The δ_HF term: content and long-range behaviour

Conventions and premises

Atomic units are used (length a₀, energy E_h). The nuclei are fixed, the Hamiltonian is nonrelativistic and the orbital basis is complete. Two monomers X and Y, a distance R apart, have the Hamiltonian H_X + H_Y + λV. Here V holds all Coulomb interactions between particles of X and particles of Y, and λ counts orders and is set to 1 at the end. E_int(HF) is the Hartree–Fock (HF) energy of the dimer minus those of the isolated monomers. The δ_HF term of symmetry-adapted perturbation theory is defined by

δ_HF = E_int(HF) − E_elst⁽¹⁰⁾ − E_exch⁽¹⁰⁾ − E_ind,resp⁽²⁰⁾ − E_exch-ind,resp⁽²⁰⁾.   (1)

The first superscript is the order in V, the second the order in electron correlation within the monomers. E_elst⁽¹⁰⁾ is the Coulomb energy of the two unperturbed HF charge distributions. E_ind,resp⁽²⁰⁾ is the sum of the second-order energies of the two monomers, each relaxed self-consistently in the frozen potential of the other. The two exchange terms are the corrections to these energies from permuting electrons between the monomers.

The long-range premise is that the monomers occupy disjoint spheres, so that every product of an orbital of X with an orbital of Y is dropped. The sign ≃ marks equations that rest on it, and series in 1/R are read as asymptotic series. Each monomer is a closed shell with real, spin-restricted orbitals, a one-electron atom or a point charge. The dimer solution is the one that joins the monomer solutions as λ → 0. An S atom is an atom or ion with a spherically symmetric HF state.

Problem 1. The dimer energy at long range

Reduce the energy of the dimer determinant, and definition (1), under the long-range premise.

Solution. By the Slater–Condon rules the energy consists of the nuclear repulsion, one-electron integrals, and a Coulomb minus an exchange integral for each pair of occupied spin orbitals. For a pair with φ_i on X and φ_j on Y, the exchange integral contains the product φ_iφ_j and drops out. The terms within each monomer form its HF energy functional, E_X or E_Y. The remaining terms add up to the Coulomb energy of the total charge densities ρ_X and ρ_Y, nuclei included:

E ≃ E_X + E_Y + λW,   W = ∫∫ ρ_X(r) ρ_Y(r′)/|r − r′| d³r d³r′.   (2)

Every matrix element with a permutation of electrons between the monomers also contains a product φ_iφ_j. Both exchange terms of (1) therefore drop out, and

δ_HF ≃ E_int(HF) − E_elst⁽¹⁰⁾ − E_ind,resp⁽²⁰⁾.   (3)

Problem 2. Expansion in V

Make (2) stationary through third order in λ, and find the order at which δ_HF starts.

Solution. Let the real vectors x and y hold the parameters of the rotations between occupied and virtual orbitals of X and Y, with x = y = 0 for the isolated monomers. These are stationary, so E_X has no linear term:

E_X(x) = E_X(0) + ½ xᵀK_X x + C_X(x) + …,

and likewise for Y. C_X is a cubic form, and the Hessians K_X and K_Y are taken to be positive definite. The coupling has the expansion

W = W₀ + uᵀx + vᵀy + ½ xᵀU_X x + ½ yᵀU_Y y + xᵀMy + ….

Insert x = λx₁ + λ²x₂ + … and y = λy₁ + λ²y₂ + …. Stationarity at order λ requires

K_X x₁ = −u,   K_Y y₁ = −v.   (4)

K_X is the Hessian of the full HF functional and so includes the change of the Coulomb and exchange fields within X. Equations (4) are thus the coupled HF, or response, equations. The first two orders of the energy are

E⁽¹⁾ = W₀ = E_elst⁽¹⁰⁾,
E⁽²⁾ = −½ uᵀK_X⁻¹u − ½ vᵀK_Y⁻¹v.   (5)

The first term of E⁽²⁾ is what results when y is held at zero, that is, when X relaxes in the frozen potential of Y. The second term is its counterpart for Y. Hence E⁽²⁾ = E_ind,resp⁽²⁰⁾.

At order λ³ the vectors x₂ and y₂ occur in x₂ᵀ(K_X x₁ + u) and y₂ᵀ(K_Y y₁ + v), which vanish by (4). What remains is

E⁽³⁾ = T_X + T_Y + x₁ᵀMy₁,   (6)

with T_X = C_X(x₁) + ½ x₁ᵀU_X x₁ and T_Y formed in the same way. T_X is the third-order energy of X in the frozen potential of Y. The last term of (6) is the Coulomb energy between the two first-order induced densities. All three are induction energies. By (3) and (5),

δ_HF ≃ E⁽³⁾ + E⁽⁴⁾ + …,   (7)

so at long range δ_HF starts with third-order induction.

Problem 3. Absence of dispersion

Let Ψ_X and Ψ_Y be the monomer determinants in canonical orbitals. Scale the parameters so that the single excitations Ψ_Xᵐ = ∂Ψ_X/∂x_m and Ψ_Yⁿ = ∂Ψ_Y/∂y_n are normalised, and call their positive orbital-energy differences Δ_m and Δ_n. The second-order dispersion energy is

E_disp⁽²⁰⁾ = −Σ_mn ⟨Ψ_XᵐΨ_Yⁿ|V|Ψ_XΨ_Y⟩²/(Δ_m + Δ_n).

Show that the HF interaction energy does not contain it.

Solution. For real functions, ∂ρ_X/∂x_m is twice the transition density between Ψ_X and Ψ_Xᵐ, and likewise for Y. Differentiating W once in each monomer gives

M_mn = 4⟨Ψ_XᵐΨ_Yⁿ|V|Ψ_XΨ_Y⟩.

E_disp⁽²⁰⁾ is therefore a quadratic form in M, whereas the second-order HF energy (5) does not contain M.

For two neutral S atoms the argument extends to all orders. By Gauss's law neither unperturbed atom has a potential at the other, so W₀, u and v vanish. The point x = y = 0 then stays stationary for every λ, and E_int(HF) ≃ 0. The dipole–dipole elements of M do not vanish, so E_disp⁽²⁰⁾ is negative for the same pair.

Problem 4. A point charge and an S atom

An S atom lies at the origin and a point charge q at z = R. Find the leading terms of δ_HF.

Solution. Define the multipole operators Q_l = Σ_i e_i r_i^l P_l(cos θ_i), summed over the particles of the atom with charges e_i, where P_l is a Legendre polynomial. The expansion of the Coulomb potential gives

V = Σ_l a_l Q_l,   a_l = q/R^(l+1).

Q₀ is the total charge, a constant, and its effect ends at first order. A term of order n ≥ 2 thus carries n factors a_l, each with l ≥ 1. If their indexes add up to L, it falls as 1/R^(L+n). Inversion leaves the atom unchanged and multiplies Q_l by (−1)^l, so L is even.

In second order the leading index set is (1,1), with R⁻⁴. In third order (1,1,1) is forbidden, (1,1,2) gives R⁻⁷, and the next sets give R⁻⁹. In fourth order (1,1,1,1) gives R⁻⁸. The remaining terms of fourth and higher order fall at least as fast as R⁻¹⁰.

The field and its gradient at the nucleus are

F = −a₁ = −q/R²,   G = ∂F_z/∂z = −2a₂ = −2q/R³,

so the l = 1 and l = 2 parts of V are −FQ₁ − ½GQ₂. The polarisability α, the dipole–dipole–quadrupole hyperpolarisability B and the second hyperpolarisability γ are defined by writing the leading terms of the second-, third- and fourth-order HF energies, respectively, as

−½ αF² − ¼ BF²G − γF⁴/24.   (8)

They are coupled HF quantities. The first term gives E_ind,resp⁽²⁰⁾ ≃ −αq²/(2R⁴) + O(R⁻⁶), which is subtracted in (1). The other two give

δ_HF ≃ Bq³/(2R⁷) − γq⁴/(24R⁸) + O(R⁻⁹).   (9)

The leading term changes sign with q.

The HF energy is stationary, so the Hellmann–Feynman theorem applies to (8). In a uniform field it gives, to lowest order in F,

⟨Q₁⟩ = −∂E/∂F = αF,   ⟨Q₂⟩ = −2 ∂E/∂G = ½ BF².   (10)

Problem 5. Hydrogen atom and proton

Evaluate B for the ground state of H, and the leading term of δ_HF for q = 1.

Solution. For one electron the Coulomb and exchange self-terms cancel, and the HF equation is the Schrödinger equation. Here ψ₀ = exp(−r)/√π and Q_l = −r^l P_l. Write the first-order function as ψ₁ = Σ_l a_l f_l ψ₀, with l ≥ 1. The first-order equation becomes

−½∇²f_l + ∂f_l/∂r = r^l P_l.

Since ∇²(r^l P_l) = 0 and ∇²(r^(l+1) P_l) = 2(l + 1) r^(l−1) P_l, its solution is

f_l = [r^l/l + r^(l+1)/(l + 1)] P_l.

The first-order energy vanishes, so the third-order energy is ⟨ψ₁|V|ψ₁⟩. By (8) its coefficient of a₁²a₂ is B/2. With brackets denoting averages over ψ₀²,

B/2 = ⟨f₁²Q₂⟩ + 2⟨f₁f₂Q₁⟩.

Both terms contain the angular average of P₁²P₂, which is 2/15. Their radial factors add up to

r²(r + r²/2)² + 2r(r + r²/2)(r²/2 + r³/3) = 2r⁴ + (13/6)r⁵ + (7/12)r⁶.

The moments ⟨rⁿ⟩ = (n + 2)!/2ⁿ⁺¹ are 22.5, 78.75 and 315 for n = 4, 5 and 6. Therefore

B/2 = −(2/15)[2⟨r⁴⟩ + (13/6)⟨r⁵⟩ + (7/12)⟨r⁶⟩] = −53.25.

Thus B = −106.5, and for H + proton

δ_HF ≃ −213/(4R⁷) + O(R⁻⁸).

Problem 6. Two polarisable S atoms

X lies at the origin and Y at z = R, with net charges q_X and q_Y. Find the R⁻⁷ term of δ_HF.

Solution. By Gauss's law each unperturbed atom acts on the other as a point charge. Problem 4 then gives the leading terms B_X q_Y³/(2R⁷) of T_X and B_Y q_X³/(2R⁷) of T_Y.

The first-order induced densities carry no net charge. By (10) their dipole moments along z are μ_X = −α_X q_Y/R² and μ_Y = α_Y q_X/R². Two dipoles along their common axis have the energy −2μ_Xμ_Y/R³, which is the leading part of x₁ᵀMy₁.

Every term of W that depends on x or y falls at least as fast as R⁻², so the fourth and higher orders are O(R⁻⁸). Equations (6) and (7) give

δ_HF ≃ [½ B_X q_Y³ + ½ B_Y q_X³ + 2α_Xα_Y q_X q_Y]/R⁷ + O(R⁻⁸).   (11)

Problem 7. A model atom with coupled response in closed form

A spherical closed shell of N electrons, with their mutual Coulomb repulsion, is bound to a fixed core by the potential ½kr² per electron. Towards outside charges the core acts as a point charge. Find the coupled HF values of α, B and γ.

Solution. In a uniform field the potential energy of one electron is

½kr² + Fz = ½k|r − d|² − F²/(2k),

where the vector d points along z and has the component d = −F/k. The kinetic, Coulomb and exchange energies are unchanged when all orbitals are translated together. The self-consistent solution in the field is therefore the field-free one shifted by d, and its energy is lowered by NF²/(2k). Comparison with (8) gives α = N/k and γ = 0.

The electrons contribute −Σ_i (3z_i² − r_i²)/2 to Q₂. In a spherical density shifted by d, the terms linear in d average to zero, as does the unshifted term. This leaves ⟨Q₂⟩ = −Nd² = −NF²/k². By (10),

α = N/k,   B = −2N/k² = −2α²/N,   γ = 0.   (12)

Problem 8. Li⁺ + Be

Take X = Li⁺ (1s²) and Y = Be (1s²2s²) as S atoms, with q_X = 1 and q_Y = 0.

(a) Find the long-range form of δ_HF and the leading term that contains the polarisability of Li⁺.

(b) Model Be as in Problem 7, with a rigid core of charge +2, N = 2 valence electrons and an assumed force constant k = 0.05 atomic units. Give the model Li⁺ an assumed polarisability α_X = 0.2 atomic units. Evaluate the leading terms at R = 10, 15 and 20 a₀. Find the distance at which the leading term of δ_HF is a fraction 0.01 of the leading induction term.

Solution. (a) Unperturbed Be is neutral and spherical, so its potential vanishes over Li⁺ and W(x, 0) = 0. Hence u, U_X and x₁ vanish. In (6) this removes T_X and the mutual term, and E⁽³⁾ = T_Y is the third-order energy of Be in the field of a unit point charge.

The lowest terms of (2) that contain x are now ½ xᵀK_X x + λ²xᵀMy₁. Their minimum is

−½ λ⁴ (My₁)ᵀK_X⁻¹(My₁).

This fourth-order term is the energy of polarising Li⁺ by the density induced on Be. The induced dipole α_Y/R² produces the field 2α_Y/R⁵ at Li⁺, so its leading part is

E_back = −½ α_X (2α_Y/R⁵)² = −2α_Xα_Y²/R¹⁰.

The polarisability of Li⁺ thus first enters at R⁻¹⁰, and (9) holds with q = 1:

δ_HF ≃ B_Y/(2R⁷) − γ_Y/(24R⁸) + O(R⁻⁹).

Its first term agrees with (11) for q_Y = 0.

(b) The numbers that follow belong to the model. Equation (12) gives α_Y = 40, B_Y = −α_Y² = −1600 and γ_Y = 0 in atomic units. The R⁻⁸ term vanishes, and the leading terms of E_ind,resp⁽²⁰⁾ and δ_HF are

E_lead = −α_Y/(2R⁴),   δ_lead = −α_Y²/(2R⁷).

R (a₀) | E_lead (meV) | δ_lead (meV) | E_back (meV)
10 | −54.4 | −2.18 | −0.00174
15 | −10.8 | −0.127 | −3.02 × 10⁻⁵
20 | −3.40 | −0.0170 | −1.70 × 10⁻⁶

The ratio E_back/δ_lead = 4α_X/R³ is 8.00 × 10⁻⁴ at R = 10 a₀ and decreases with distance. The ratio δ_lead/E_lead = α_Y/R³ is 0.0400 at the same separation and reaches 0.01 at R = 15.9 a₀.

The comparison of the three leading terms is extended to a range of distances in the figure, which shows their magnitudes on logarithmic axes for the model with α_Y = 40 and α_X = 0.2 atomic units. E_lead, δ_lead and E_back are all attractive and appear as straight lines, falling as R⁻⁴, R⁻⁷ and R⁻¹⁰, with E_back far below the other two throughout. The fourth line is the fraction 0.01 of |E_lead|, and |δ_lead| drops below it at the marked distance R = 15.9 a₀.

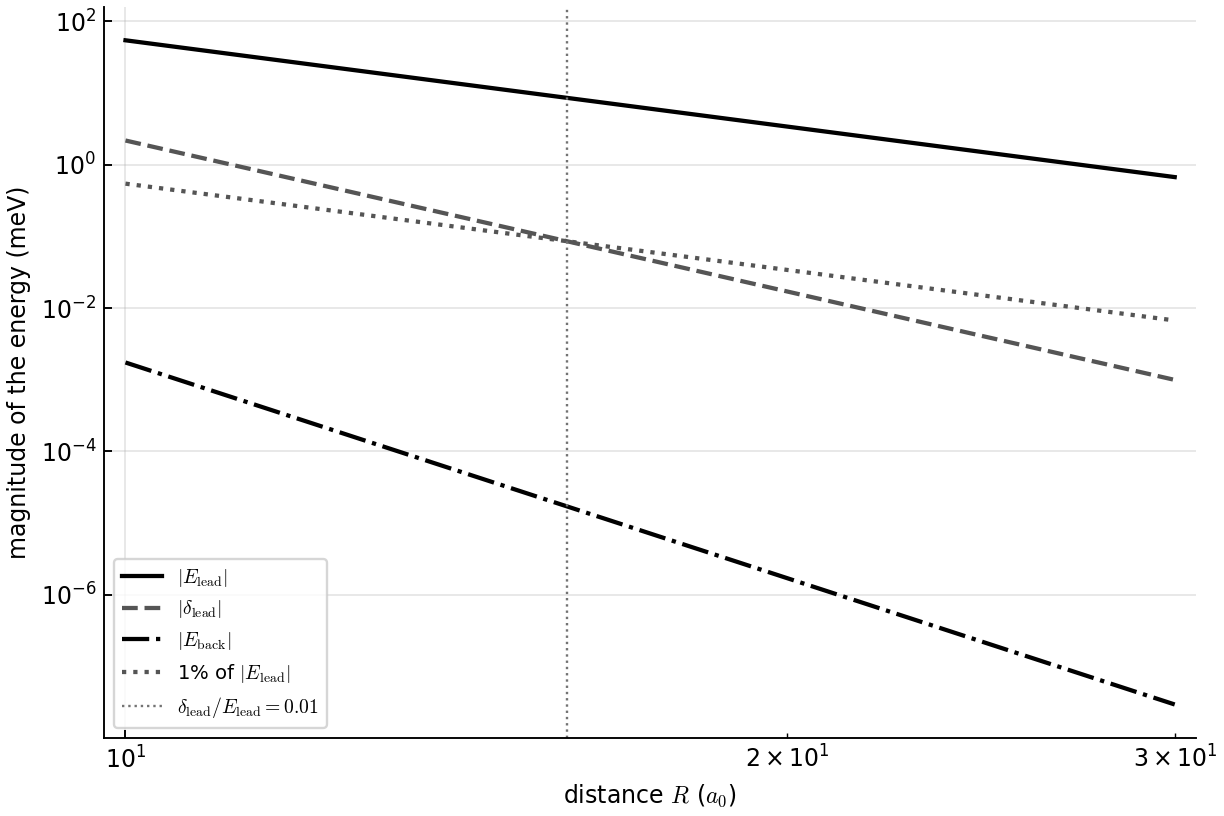

For the model of Li⁺ + Be, δ_HF is therefore attractive at long range. Its leading term is the third-order induction energy of Be in the field and field gradient of the ionic charge, in atomic units

δ_HF ≃ −800/R⁷ + O(R⁻⁹).